Dear colleague,

The average critical area of a layout is an integral over the positions of defect centres, and for square defects each Voronoi slice of that integral has a closed form. The problem below applies this to two parallel metal-1 lines in a standard cell at the minimum spacing of 32 nm, and then asks what a wider gap gains. The layout and the defect population are a model.

PROBLEM

Two straight metal-1 lines run side by side in a standard cell. They have equal length ℓ = 400 nm, their ends are level, and the gap between their facing edges is s = 32 nm. Their common width w is left open, because it will drop out.

Put the origin at the middle of the gap, with x across the gap and y along the lines. Defect centres are counted inside the rectangular window

|x| ≤ h and |y| ≤ ℓ/2 + g, with h = 80 nm and g = 96 nm.

A die holds N = 5 × 10⁸ such windows, and no two of them overlap. A counted short is a defect that is centred in a window and joins the two lines of that window. Other faults are left out of the count.

The defects are conducting squares with sides parallel to x and y. A defect of size r has side 2r, so r is the half-side. The probability density of sizes is

f(r) = r/r₀² for 0 ≤ r ≤ r₀,
f(r) = r₀²/r³ for r ≥ r₀,

with an assumed peak size r₀ = 10 nm. Centres form a Poisson process of uniform density D₀, which counts defects of all sizes. Its assumed value is D₀ = 2 per cm². Sizes are independent of each other and of position.

(a) Derive the average critical area as an integral over the layout, and the contribution of one Voronoi slice.

(b) Find the average critical area A₁ of one window, the expected number of counted shorts per die, and the probability that a die has none.

(c) The lines are moved apart symmetrically until the gap is 40 nm. The window, the line length and the number of windows stay as they were. Find the new values.

(d) With the same window, which gap brings the expected number of counted shorts per die to 0.02?

SOLUTION

(a) From defect sizes to a layout integral

First check the normalisation, since the factor in the result depends on it. The rising part of f contributes

∫ r/r₀² dr from 0 to r₀ = 1/2,

and the falling part contributes

∫ r₀²/r³ dr from r₀ to ∞ = 1/2.

The total is 1. Half of the defects are therefore larger than r₀.

Now take a point P of the window and let a defect grow there from size zero. Let r_c(P) be the size at which it first touches both lines. This is the local critical radius. A defect centred at P causes a short when r ≥ r_c(P).

For a fixed size r, the critical area A(r) is the area of all points P in the window with r_c(P) ≤ r. The average critical area is

A_c = ∫ f(r) A(r) dr, with r from 0 to ∞.

Write A(r) as an integral over the window of a function that is 1 where r_c(P) ≤ r and 0 elsewhere. The integrand is nonnegative, so Tonelli's theorem lets us integrate over r first:

A_c = ∫ dA ∫ f(r) dr, with r from r_c(P) to ∞.

If r_c(P) ≥ r₀, the inner integral lies wholly in the falling part of f:

∫ r₀²/r³ dr from r_c to ∞ = r₀²/(2 r_c²).

Hence

A_c = ∫ r₀²/(2 r_c²) dA, (1)

provided r_c ≥ r₀ throughout the window. The integrand is a pure number, a probability, so A_c is an area.

Next, one slice. In a Voronoi cell of this problem, one edge of the layout sets the critical radius. Call it the governing edge. It is parallel to x or y, as are the sides of the defect, so r_c equals the perpendicular distance t from that edge. Let the slice reach from t₁ to t₂, with 0 < t₁ < t₂, and let its length parallel to the edge be a + bt. A strip of thickness dt has area (a + bt) dt and contributes r₀²(a + bt)/(2t²) dt. Integration gives

ΔA_c = (r₀²/2) ∫ (a/t² + b/t) dt from t₁ to t₂
= (r₀²/2) [ a(1/t₁ − 1/t₂) + b ln(t₂/t₁) ]. (2)

Here a is a length and b is a pure number. The square bracket has no unit, and the factor r₀² carries the area.

(b) The two lines at minimum spacing

We need r_c at every point of the window. A square of half-side r centred at P touches a line when both the horizontal and the vertical gap from P to that line are at most r.

Take x ≥ 0. The horizontal gap to the left line is x + s/2. The horizontal gap to the right line is smaller or equal: it is s/2 − x before the line, zero over the line, and x − s/2 − w beyond it. The left line is therefore the one that is harder to reach, and the width w drops out. For x ≤ 0 the two lines exchange roles. The horizontal requirement is thus r ≥ |x| + s/2.

The ends are level, so both lines have the same vertical gap. It is |y| − ℓ/2 beyond the ends and zero alongside the lines. Together,

r_c = max( |x| + s/2, |y| − ℓ/2 ). (3)

Its smallest value is s/2 = 16 nm. This exceeds r₀ = 10 nm, so equation (1) applies in the whole window.

Equation (3) divides the window into slices of two kinds.

Side slices. Where the first entry of (3) is the larger, the governing edge is the facing edge of the farther line, and t = |x| + s/2. On each side of the gap centre, t runs from s/2 to

T = h + s/2.

At distance t the slice covers |y| ≤ ℓ/2 + t, unless the window cuts it off at |y| = ℓ/2 + g. Its length is therefore ℓ + 2t for t ≤ g, and ℓ + 2g for t between g and T.

End slices. Where the second entry is the larger, the end edges govern, and t = |y| − ℓ/2. The two lines tie here, and the area is counted once. At distance t the slice covers |x| ≤ t − s/2, so its length is 2t − s. It starts as a point at t = s/2 and stops at t = g. This length fits into the window if g ≤ T.

With s/2 ≤ g ≤ T, equation (2) gives three contributions. Each includes both members of its pair, and the factor 2 cancels the 1/2 in (2).

Near side slices, a = ℓ and b = 2:
A_side = r₀² [ ℓ(2/s − 1/g) + 2 ln(2g/s) ].

Far side strips, a = ℓ + 2g and b = 0:
A_far = r₀² (ℓ + 2g)(1/g − 1/T).

End slices, a = −s and b = 2:
A_end = r₀² [ −s(2/s − 1/g) + 2 ln(2g/s) ].

The negative a of the end slices is no mistake. It is the value that the straight-line law 2t − s takes at t = 0, outside the slice. Inside the slice the length is nonnegative.

The sum is

A_c = r₀² [ (ℓ − s)(2/s − 1/g) + 4 ln(2g/s) + (ℓ + 2g)(1/g − 1/T) ]. (4)

For the gap of 32 nm we have T = 96 nm, which equals g. The far strips have zero thickness and the last term vanishes. The remaining ingredients are

ℓ − s = 368 nm,
2/s − 1/g = 0.0521 nm⁻¹,
ln(2g/s) = 1.79,
r₀² = 100 nm².

The two kinds of slice contribute

A_side = 2442 nm²,
A_end = 191.7 nm²,

and the average critical area of one window is

A₁ = 2633 nm².

You can confirm this sum by a route that uses no Voronoi slices. For T = g, the points with r_c ≤ r form a rectangle with sides 2r − s and ℓ + 2r, as long as s/2 ≤ r ≤ g. For r ≥ g the rectangle fills the window. The definition of A_c then reads

A_c/r₀² = ∫ (2r − s)(ℓ + 2r)/r³ dr from s/2 to g + (2g − s)(ℓ + 2g)/(2g²).

The product in the integral expands to 4r² + 2(ℓ − s)r − sℓ. The integral is therefore

4 ln(2g/s) + 2(ℓ − s)(2/s − 1/g) − 2ℓ/s + sℓ/(2g²),

and the last term of A_c/r₀² is

2 + (ℓ − s)/g − sℓ/(2g²).

In the sum the terms with sℓ/(2g²) cancel. Since 2 − 2ℓ/s = −2(ℓ − s)/s, what remains is (ℓ − s)(2/s − 1/g) + 4 ln(2g/s), in agreement with (4).

It is instructive to separate the defects centred alongside the lines, |y| ≤ ℓ/2, from those centred beyond the line ends. Alongside, the slice length is ℓ at every t, so b = 0 and the contribution is

r₀² ℓ(2/s − 1/g) = 2083 nm².

The rest, 20.9 % of A₁, comes from centres beyond the line ends. A calculation that multiplies the facing length by a one-dimensional integral across the gap leaves this part out.

Now the die. A defect centred at P is a counted short with probability r₀²/(2r_c²), independently of the other defects. Selecting points of a Poisson process independently in this way leaves a Poisson process. The windows do not overlap, so the number of counted shorts on a die is a Poisson variable with mean

μ = N D₀ A_c. (5)

In common units, A₁ = 2.633 × 10⁻¹¹ cm², and therefore

μ₁ = 5 × 10⁸ × 2 cm⁻² × 2.633 × 10⁻¹¹ cm² = 0.0263.

The probability that a die has no counted short is

Y₁ = exp(−μ₁) = 97.40 %.

(c) The wider gap

Each line moves outward by 4.0 nm. The smallest critical radius is now s/2 = 20 nm, still above r₀. The outer limit of the side slices becomes T = 100 nm, which is larger than g. The far strips now have a thickness T − g = 4.0 nm, and all three contributions are present:

A_side = 1897 nm²,
A_far = 24.7 nm²,
A_end = 155.4 nm²,
A₂ = 2077 nm².

A check on the bookkeeping is that the slices must tile the window. Their areas follow from integrating the same lengths without the weight 1/t²:

near side slices: 2[ ℓ(g − s/2) + g² − s²/4 ],
far side strips: 2(ℓ + 2g)(T − g),
end slices: 2[ g² − s²/4 − s(g − s/2) ].

For the wider gap they add up to 9.472 × 10⁴ nm², which is the window area 2h(ℓ + 2g).

Equation (5) now gives

μ₂ = 0.0208,
Y₂ = exp(−μ₂) = 97.94 %.

The average critical area and the expected number of counted shorts both fall by 21.1 %. The probability of a die without a counted short rises by 0.54 percentage points.

The gap itself grew by 25 %. If A_c were proportional to 1/s, the reduction would have been 20 %. The reduction in (4) is larger for these dimensions. To see why, look at the part alongside the lines. For a general T it is

r₀² ℓ(2/s − 1/T).

Its first term follows 1/s. The subtracted term represents centres outside the window, and it changes less in proportion, because T = h + s/2 contains the fixed length h. The difference therefore falls by a larger fraction than 1/s does. The part beyond the line ends falls by 13.3 %, and the two parts together give the total above.

(d) The gap for a required number of shorts

The required average critical area follows from (5):

A_c = μ/(N D₀) = 2000 nm².

Divided by r₀², this is the pure number 20. We have to set the square bracket of (4) equal to it, with T = h + s/2 changing along with s.

There is one solution at most. By (3), a wider gap raises r_c wherever the side slices govern and lowers it nowhere. The integral (1) therefore decreases strictly as s grows. A numerical root search gives

s = 41.42 nm.

At this gap s/2 is above r₀ and below g, and T is above g, so (4) holds there. Each line has to move outward by 4.71 nm from its position at minimum spacing.

How does the expected number of counted shorts fall as the lines move apart, and where does it reach the required value? The curve shows μ against s from (4) and (5), with ℓ = 400 nm, h = 80 nm, g = 96 nm, r₀ = 10 nm, D₀ = 2 cm⁻² and N = 5 × 10⁸ held fixed. It falls throughout, less steeply at wider gaps, and crosses μ = 0.02 at s = 41.42 nm.

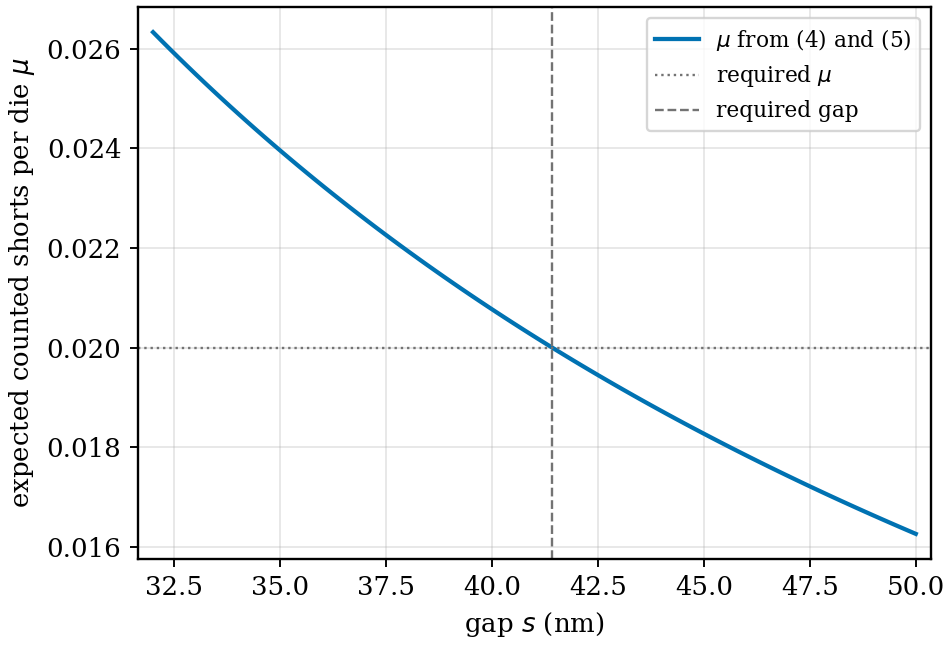

What the window does to the answer

The window is part of the definition of A_c, and equation (4) shows how much depends on it. Keep s and ℓ fixed and enlarge the window so that h = g − s/2, which keeps T = g. Then

A_c = r₀² [ (ℓ − s)(2/s − 1/g) + 4 ln(2g/s) ],
g dA_c/dg = r₀² [ (ℓ − s)/g + 4 ].

For large g the right-hand side tends to 4r₀². Every further factor of e in g then adds 4r₀² = 400 nm², and the sum has no finite limit. The growth comes from the terms with b ≠ 0 in (2): the slices widen in proportion to t, and this offsets one of the two powers of t in the weight 1/t². A critical area for an isolated pair of lines under this inverse-cube law therefore has to be quoted together with its window, here 160 nm by 592 nm.